# Loss peak of a Maxwell Garnett composite: zero or pole?

## Conventions and model

- Fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, so absorption means $\operatorname{Im}\varepsilon>0$. Permittivities are relative; SI units.
- System: Al spheres, volume fraction $f$, in an AlF$_3$ matrix.
- The metal is modelled as a Drude gas with background 1:

$$\varepsilon_i(\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)} .$$

- The matrix is modelled by a real, positive constant $\varepsilon_m$.
- Assumed parameters: $\hbar\omega_p=$ 15 eV, $\hbar\gamma=$ 0.6 eV, $\varepsilon_m=$ 1.9. All energies below are therefore those of the model.
- Worked case: $f=$ 0.2.

Maxwell Garnett premise: each sphere responds as if alone in a uniform far field equal to the mean matrix field $\mathbf E_m$. Electrostatics of a sphere then gives a uniform inner field

$$\mathbf E_i=\frac{3\varepsilon_m}{\varepsilon_i+2\varepsilon_m}\,\mathbf E_m .$$

Divide the volume average of $\mathbf D$ by that of $\varepsilon_0\mathbf E$:

$$\varepsilon_{\rm eff}=\frac{f\varepsilon_iE_i+(1-f)\varepsilon_mE_m}{fE_i+(1-f)E_m}
=\varepsilon_m\,\frac{(1+2f)\,\varepsilon_i+2(1-f)\,\varepsilon_m}{(1-f)\,\varepsilon_i+(2+f)\,\varepsilon_m}.$$

Task: find the energy at which a fast electron, treated through $\varepsilon_{\rm eff}$, loses energy most strongly.

## Attempt (WRONG)

**This attempt contains an error, and its result is false.**

1. A resonance is a divergence of the response.
2. The response of the composite is $\varepsilon_{\rm eff}$.
3. So the loss peak sits where $\varepsilon_{\rm eff}$ diverges, that is, where its denominator vanishes:

$$(1-f)\,\varepsilon_i+(2+f)\,\varepsilon_m=0 .$$

4. Insert the Drude form with $\gamma\to0$:

$$\omega_{\rm loss}^2=\omega_p^2\,\frac{1-f}{1-f+(2+f)\varepsilon_m}\qquad\text{(wrong)} .$$

5. For the worked case: $\hbar\omega_{\rm loss}=$ 6.01 eV (wrong).

## Symptom

**Full-metal limit.** At $f=1$ the mixing formula reduces to $\varepsilon_{\rm eff}=\varepsilon_i$. The loss peak must then be the plasmon of the Drude metal, at $\omega_p$ for $\gamma\to0$. The attempt gives $\omega_{\rm loss}\to0$.

**Direct insertion.** Where $\varepsilon_{\rm eff}$ diverges, $1/\varepsilon_{\rm eff}$ vanishes. The attempt has therefore placed the peak of $\operatorname{Im}(-1/\varepsilon_{\rm eff})$ at a point where, without damping, that function is zero.

**Why the dilute limit does not warn.** For $f\to0$ the numerator and the denominator of $\varepsilon_{\rm eff}$ vanish at the same condition, $\varepsilon_i=-2\varepsilon_m$. Both routes then give

$$\omega_F=\frac{\omega_p}{\sqrt{1+2\varepsilon_m}},\qquad \hbar\omega_F=\text{6.85}\ \text{eV}.$$

A check of the limit $f\to0$ alone passes the wrong formula.

## The faulty line

Line 3. The electron is an external charge: it fixes $\mathbf D$, not $\mathbf E$.

Take one Fourier component $\rho$ of its charge density, with a wavelength long compared with the particle spacing, and neglect retardation.

- Gauss's law: $i\mathbf q\cdot\varepsilon_0\varepsilon_{\rm eff}\mathbf E=\rho$, so the longitudinal field is $E=-i\rho/(\varepsilon_0\varepsilon_{\rm eff}q)$.
- Continuity: the longitudinal current is $j=\omega\rho/q$.
- Mean power given up by the electron, per volume:

$$-\frac{1}{2}\operatorname{Re}(j^*E)=\frac{\omega|\rho|^2}{2\varepsilon_0q^2}\,\operatorname{Im}\!\left(\frac{-1}{\varepsilon_{\rm eff}}\right).$$

The response that counts is $1/\varepsilon_{\rm eff}$. It diverges at a **zero** of $\varepsilon_{\rm eff}$.

The pole answers another question. A light wave with a given macroscopic field amplitude $E$ in the composite deposits the power density $\varepsilon_0\omega\operatorname{Im}(\varepsilon_{\rm eff})|E|^2/2$. Its resonance is the pole.

## Mended derivation

**Step 1: the zero.** Set the numerator of $\varepsilon_{\rm eff}$ to zero:

$$\varepsilon_i=-\frac{2(1-f)}{1+2f}\,\varepsilon_m .$$

With the Drude form and $\gamma\to0$,

$$\boxed{\;\omega_L^2=\omega_p^2\,\frac{1+2f}{D_L},\qquad D_L=1+2f+2(1-f)\varepsilon_m\;}$$

The pole keeps its own symbol:

$$\omega_T^2=\omega_p^2\,\frac{1-f}{D_T},\qquad D_T=1-f+(2+f)\varepsilon_m .$$

**Step 2: the splitting.** Subtract:

$$\omega_L^2-\omega_T^2=\frac{9f\varepsilon_m\,\omega_p^2}{D_LD_T}>0 .$$

The loss resonance lies above the absorption resonance for every $0<f<1$.

Step 2 is plotted here as the two resonance energies $\hbar\omega_L$ and $\hbar\omega_T$ against the volume fraction $f$, for $\gamma\to0$ with $\hbar\omega_p=$ 15 eV and $\varepsilon_m=$ 1.9 held fixed. The curves start from a common value at $f=0$ and move apart as $f$ grows: $\omega_L$ rises to $\omega_p$ at $f=1$, while $\omega_T$ falls to zero.

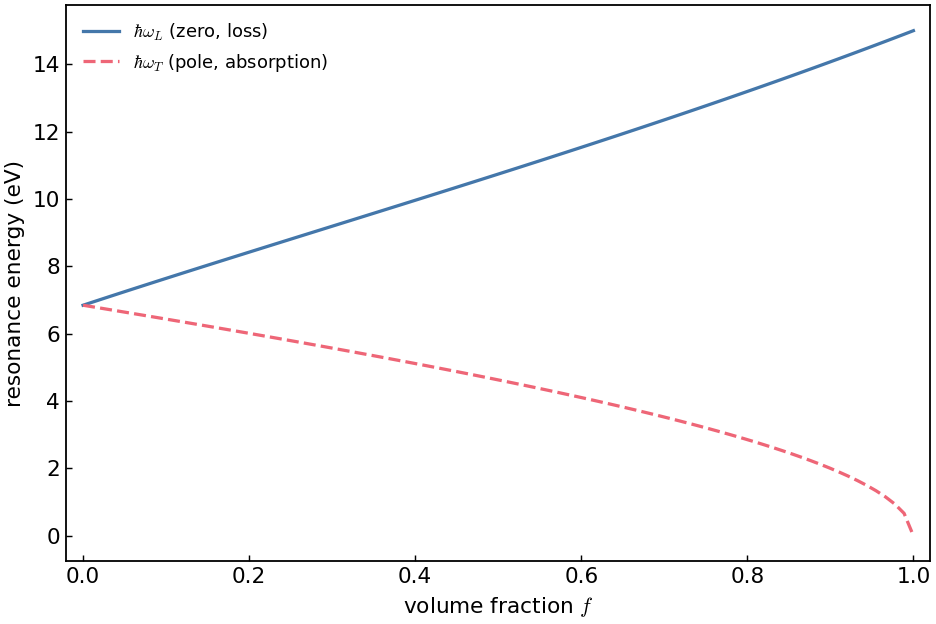

**Step 3: the line shape.** Write $u=\omega(\omega+i\gamma)$. Then

$$\frac1{\varepsilon_{\rm eff}}=\frac{D_T}{\varepsilon_mD_L}\,\frac{u-\omega_T^2}{u-\omega_L^2}
=\frac{D_T}{\varepsilon_mD_L}\left[1+\frac{\omega_L^2-\omega_T^2}{u-\omega_L^2}\right].$$

Take the imaginary part and insert Step 2:

$$\operatorname{Im}\!\left(\frac{-1}{\varepsilon_{\rm eff}}\right)=\frac{9f\omega_p^2}{D_L^2}\;\frac{\gamma\omega}{(\omega^2-\omega_L^2)^2+\gamma^2\omega^2}.$$

The same steps for $\varepsilon_{\rm eff}$ itself give

$$\operatorname{Im}\varepsilon_{\rm eff}=\frac{9f\varepsilon_m^2\omega_p^2}{D_T^2}\;\frac{\gamma\omega}{(\omega^2-\omega_T^2)^2+\gamma^2\omega^2}.$$

The product $\omega\operatorname{Im}\varepsilon_{\rm eff}$ is proportional to $\gamma/[(\omega-\omega_T^2/\omega)^2+\gamma^2]$, so the absorbed power at fixed $E$ peaks at $\omega_T$, also with damping.

**Step 4: the maximum with damping.** Put $X=\omega^2$ and set the derivative of the loss function to zero:

$$3X^2-(2\omega_L^2-\gamma^2)X-\omega_L^4=0 .$$

The product of the roots is negative, so there is one positive root:

$$\omega_{\rm max}^2=\frac{b+\sqrt{b^2+3\omega_L^4}}{3},\qquad b=\omega_L^2-\frac{\gamma^2}{2}.$$

For $\gamma\to0$ this is $\omega_L^2$. For $\gamma>0$ the quadratic is positive at $X=\omega_L^2$, so the maximum lies below $\omega_L$.

**Step 5: limits.**

- $f\to1$: $\omega_L\to\omega_p$. The symptom is gone.
- $f\to0$: $\omega_L\to\omega_F$.
- Vacuum as matrix, $\varepsilon_m=1$: $\omega_L=\omega_p\sqrt{(1+2f)/3}$ and $\omega_T=\omega_p\sqrt{(1-f)/3}$.

## Size of the error

Worked case, $f=$ 0.2:

- correct resonance: $\hbar\omega_L=$ 8.42 eV
- maximum with the assumed damping: $\hbar\omega_{\rm max}=$ 8.418 eV
- wrong answer: $\hbar\omega_T=$ 6.01 eV
- error: too low by 2.41 eV, or 28.6 % of $\hbar\omega_L$

The error exceeds the assumed damping energy $\hbar\gamma$. At the wrong energy the loss function has 1.49 % of its value at $\hbar\omega_L$.

Same model, three filling fractions:

| $f$ | $\hbar\omega_L$ (eV) | $\hbar\omega_T$, wrong (eV) | too low by (eV) |
|---|---|---|---|
| 0.05 | 7.25 | 6.64 | 0.607 |
| 0.2 | 8.42 | 6.01 | 2.41 |
| 0.4 | 9.96 | 5.11 | 4.85 |

To first order in $f$ the error is

$$\omega_T-\omega_L\simeq-\frac{9\varepsilon_m}{2(1+2\varepsilon_m)^{3/2}}\,f\,\omega_p .$$

For $f=$ 0.05 this estimate gives a shortfall of 0.610 eV.

**Consequence for reading a spectrum.** Let a made-up loss spectrum of the model peak at $E=$ 9 eV, with damping neglected. Solve the boxed result for $f$:

$$\beta=\frac{(\hbar\omega_p/E)^2-1}{2\varepsilon_m},\qquad f=\frac{1-\beta}{1+2\beta}.$$

This gives $f=$ 0.275. The wrong formula offers no answer at all: $\omega_T$ falls with $f$ from $\omega_F$, and the reading lies above $\hbar\omega_F$.

## No peak at the bulk plasmon energy

By Step 4 the loss function has a single maximum, below $\omega_L$. For $f<1$, $\omega_L<\omega_p$. Hence there is no separate peak at $\omega_p$.

The zero of the metal's own permittivity shows the same. At $\varepsilon_i=0$,

$$\varepsilon_{\rm eff}=\frac{2(1-f)}{2+f}\,\varepsilon_m ,$$

which is finite and positive for $f<1$. In the worked case the loss function at $\hbar\omega_p$ has 0.19 % of its value at $\hbar\omega_L$.

The cause is the premise, not the algebra:

- In the Maxwell Garnett picture the field inside a sphere is uniform. Its divergence is zero, so the induced charge sits on the surface and none in the interior.
- An electron that penetrates a sphere brings an external charge density $\rho_{\rm ext}$ into the metal. With local response, Gauss's law in the interior gives the induced density

$$\rho_{\rm ind}=\left(\frac1{\varepsilon_i}-1\right)\rho_{\rm ext}=\frac{\omega_p^2}{\omega(\omega+i\gamma)-\omega_p^2}\,\rho_{\rm ext}.$$

This response is resonant at $\omega_p$, whatever $f$ is. The function $\varepsilon_{\rm eff}$ does not contain it, because it was built from spheres with no external charge inside. For penetrating electrons, $\operatorname{Im}(-1/\varepsilon_{\rm eff})$ therefore omits the bulk response of the metal.

## Rule to keep

- External charge, longitudinal field: **zero** of $\varepsilon_{\rm eff}$, frequency $\omega_L$, rising with $f$.
- Light at given internal field, transverse: **pole** of $\varepsilon_{\rm eff}$, frequency $\omega_T$, falling with $f$.
- Test for a loss formula of this model: at $f=1$ it must return $\omega_p$.